QUESTION

How do I get the rate constant and the saturation density from one unsaturated trimethylaluminium dose over a 300 mm wafer?

The wafer lies in the floor of a flat rectangular channel. Carrier gas with a little trimethylaluminium flows through it at u = 5 m/s. The gap between floor and lid is H = 5 mm, and the coated length along the flow is L = 300 mm. Floor and lid take up precursor alike, and the side walls take up none. The temperature is T = 473 K, the precursor's partial pressure at the inlet is p = 5 Pa, and the dose is a rectangular pulse of duration tₚ = 0.1 s. Purge gas follows at the same speed. A complete water step restores all sites before each dose.

These readings are made up for the exercise and rounded as data would be:

• Utilisation, the fraction of the injected precursor that does not leave through the outlet: U = 0.75 ± 0.01
• Mean coverage, the length-averaged growth per cycle divided by its saturated value: ⟨θ⟩ = 0.62 ± 0.01
• Coverage at the trailing edge, x = L, kept back as a check: 0.37 ± 0.02

The ± values are standard uncertainties that include rounding, and the errors are independent. The partial pressure has an independent relative standard uncertainty of 0.03. All other settings count as free of error.

Can U and ⟨θ⟩ fix both the rate constant k and the density N_s of molecules held at saturation? How do the errors carry through?

ANSWER

Yes. The two readings fix two dimensionless numbers, a dose q and a reactor length z. These give k and N_s, and with them the sticking probability on the empty surface.

1. The model

Let c(x,t) be the precursor's number density and θ(x,t) the coverage, with θ = 1 at saturation. I take plug flow: c is uniform across the gap, there is no diffusion along the flow, and u is constant. Uptake is irreversible and of Langmuir form:

∂θ/∂t = k c (1 − θ)

The channel has coated area s = 2/H per unit gas volume, so conservation of precursor reads

∂c/∂t + u ∂c/∂x = −s N_s ∂θ/∂t

Count time at each point from the arrival of the pulse front, τ = t − x/u. At fixed τ the left side becomes u ∂c/∂x, with no term dropped. Every point sees the pulse for 0 < τ < tₚ.

With c₀ the inlet density during the pulse, define

C = c/c₀,  y = 1 − θ,  η = k c₀ τ,  ζ = k s N_s x/u

The two equations become

∂C/∂ζ = −C y,  ∂y/∂η = −C y

The boundary conditions are C = 1 at ζ = 0 (inlet) and y = 1 at η = 0 (empty surface).

2. Solving it

The right sides are equal, so ∂C/∂ζ = ∂y/∂η. Hence there is a function φ(η,ζ) with

C = ∂φ/∂η,  y = ∂φ/∂ζ,  φ(0,0) = 0

Either rate equation then says ∂²φ/∂η∂ζ = −(∂φ/∂η)(∂φ/∂ζ), which is the same as

∂²(e^φ)/∂η∂ζ = 0

So e^φ is a function of η plus a function of ζ. The boundary conditions give φ(η,0) = η and φ(0,ζ) = ζ, and therefore

φ = ln(e^η + e^ζ − 1)

C = e^η/(e^η + e^ζ − 1)

θ = (e^η − 1)/(e^η + e^ζ − 1)

3. Utilisation and mean coverage

At the end of the dose and of the channel, the variables are

q = k c₀ tₚ,  z = k s N_s L/u

The utilisation is the time average of 1 − C at the outlet:

U = (1/q) ∫₀^q [1 − C(η,z)] dη = G/q

G(q,z) = q + z − ln(e^q + e^z − 1)

The mean coverage is the length average of θ at the end of the dose:

⟨θ⟩ = (1/z) ∫₀^z θ(q,ζ) dζ = G/z = U q/z

The same G appears in both, and exchanging q and z leaves it unchanged.

4. Inverting the readings

Dividing the two results removes G:

r = z/q = U/⟨θ⟩ = 1.21

One equation for q remains:

1 + r − ln(e^q + e^(rq) − 1)/q = U

Does it have a single root? Write A = e^q, B = e^z and E = A + B − 1. Differentiating U = G/q at fixed r gives

q dU/dq = (1/q) [E ln E − A ln A − B ln B]/E

Both A and B lie strictly between 1 and E, and A + B = 1 + E. Since w ln w is strictly convex and vanishes at w = 1, it follows that A ln A + B ln B < E ln E. So U rises strictly with q. It starts from 0 at q → 0 and tends to the smaller of 1 and r at q → ∞. Readings with 0 < U < 1 and 0 < ⟨θ⟩ < 1 lie inside that range, because ⟨θ⟩ < 1 means U < r. There is exactly one root.

For the readings above, solving numerically gives

q = 1.81
z = r q = 2.19
G = 1.36

The pairs (q, z) that reproduce the utilisation U = 0.75 are compared here with those that reproduce the mean coverage ⟨θ⟩ = 0.62. Either reading alone allows a whole curve of pairs. The two curves cross at q = 1.81 and z = 2.19, so together the readings fix both numbers.

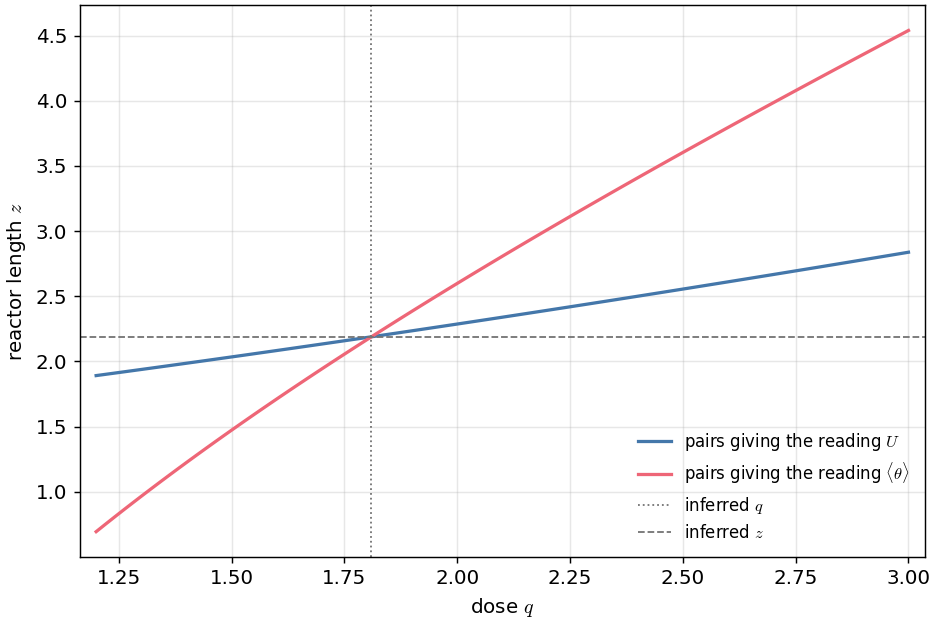

5. Back to physical parameters

The ideal-gas law gives c₀ = p/(k_B T) = 7.66 × 10²⁰ m⁻³. The definition of q then yields

k = q/(c₀ tₚ) = 2.36 × 10⁻²⁰ m³/s

The ratio z/q = s N_s L/(c₀ u tₚ) yields

N_s = (U/⟨θ⟩) c₀ u tₚ/(s L) = 3.86 nm⁻²

This is a number of precursor molecules per area of coated surface.

For the sticking probability β₀ on the empty surface, take the kinetic-theory flux c v̄/4 onto the wall, with v̄ = √(8 k_B T/(π m)). With a molecular mass m = 72.09 amu, v̄ = 373 m/s. Equating β₀(1 − θ) c v̄/4 with N_s ∂θ/∂t gives k = β₀ v̄/(4 N_s), so

β₀ = 4 N_s k/v̄ = 4 u z/(v̄ s L) = 9.79 × 10⁻⁴

The last form contains no c₀. These three values belong to the made-up readings and the model; they are not measured properties of trimethylaluminium.

6. How the errors carry through

Work to first order in the errors. Let C_L and θ_L be the relative gas density and the coverage at x = L when the dose ends there. From φ,

∂G/∂q = 1 − C_L,  ∂G/∂z = θ_L

Define the logarithmic slopes

a = q(1 − C_L)/G = 0.753
b = z θ_L/G = 0.587

Taking differentials of ln U = ln G − ln q and ln⟨θ⟩ = ln G − ln z gives

δU/U = (a − 1) δq/q + b δz/z
δ⟨θ⟩/⟨θ⟩ = a δq/q + (b − 1) δz/z

Solve this pair, with Δ = a + b − 1 = 0.340:

δq/q = [(1 − b) δU/U + b δ⟨θ⟩/⟨θ⟩]/Δ
δz/z = [a δU/U + (1 − a) δ⟨θ⟩/⟨θ⟩]/Δ

The convexity argument in section 4 also shows Δ > 0, because Δ = (q/U) dU/dq at fixed r. Numerically,

δq/q = 1.21 δU/U + 1.73 δ⟨θ⟩/⟨θ⟩
δz/z = 2.21 δU/U + 0.726 δ⟨θ⟩/⟨θ⟩

The coverage reading contributes more to the uncertainty of q, and the utilisation reading contributes more to that of z. Adding the independent contributions in quadrature,

q = 1.81 ± 0.06
z = 2.19 ± 0.07

If both readings are off by the same fraction ε, then q and z are both off by ε/Δ. This matters for the choice of dose. With P = A/E and Q = B/E,

G Δ = −P ln P − Q ln Q − (ln E)/E

Each of the first two terms is at most 1/e, so G Δ stays bounded. At fixed r, G = U q grows without limit as q → ∞, and so Δ → 0. A long dose in a correspondingly long reactor therefore amplifies a common fractional error without bound.

7. Pressure error and correlation

Pressure enters k and N_s with opposite signs:

δk/k = δq/q − δp/p
δN_s/N_s = δp/p + δU/U − δ⟨θ⟩/⟨θ⟩
δβ₀/β₀ = δz/z

The relative standard uncertainties are

k: 0.044
N_s: 0.037
β₀: 0.032

The errors of k and N_s are correlated. Write σ_U, σ_θ and σ_p for the relative standard uncertainties of U, ⟨θ⟩ and p. The covariance of the relative errors is

cov = −σ_p² + [(1 − b)/Δ] σ_U² − (b/Δ) σ_θ²

and the correlation coefficient is −0.70. The variance for β₀ ∝ k N_s is the sum of the two separate variances plus 2 cov. Leaving out the negative covariance would overstate the uncertainty of β₀.

8. The reading kept back

The inferred q and z predict the trailing-edge coverage without further fitting:

θ_L = (e^q − 1)/(e^q + e^z − 1) = 0.364

Its differential follows from the solution in section 2:

δθ_L = (1 − θ_L) [q C_L δq/q − z θ_L δz/z]

Insert δq/q and δz/z from section 6 before squaring, since q and z share the same two reading errors. This gives

δθ_L = −0.514 δU/U + 0.497 δ⟨θ⟩/⟨θ⟩

and a standard uncertainty of 0.011 for the prediction. The reading was 0.37 ± 0.02. The difference is smaller than the combined standard uncertainty of 0.023, so the third reading is consistent with the model and with the inferred parameters.

RESULT

k = 2.36 × 10⁻²⁰ m³/s, with relative uncertainty 0.044
N_s = 3.86 ± 0.14 nm⁻²
β₀ = 9.79 × 10⁻⁴, with relative uncertainty 0.032

They hold under the premises used: plug flow at constant speed, a rectangular pulse, and irreversible Langmuir uptake on an initially empty surface.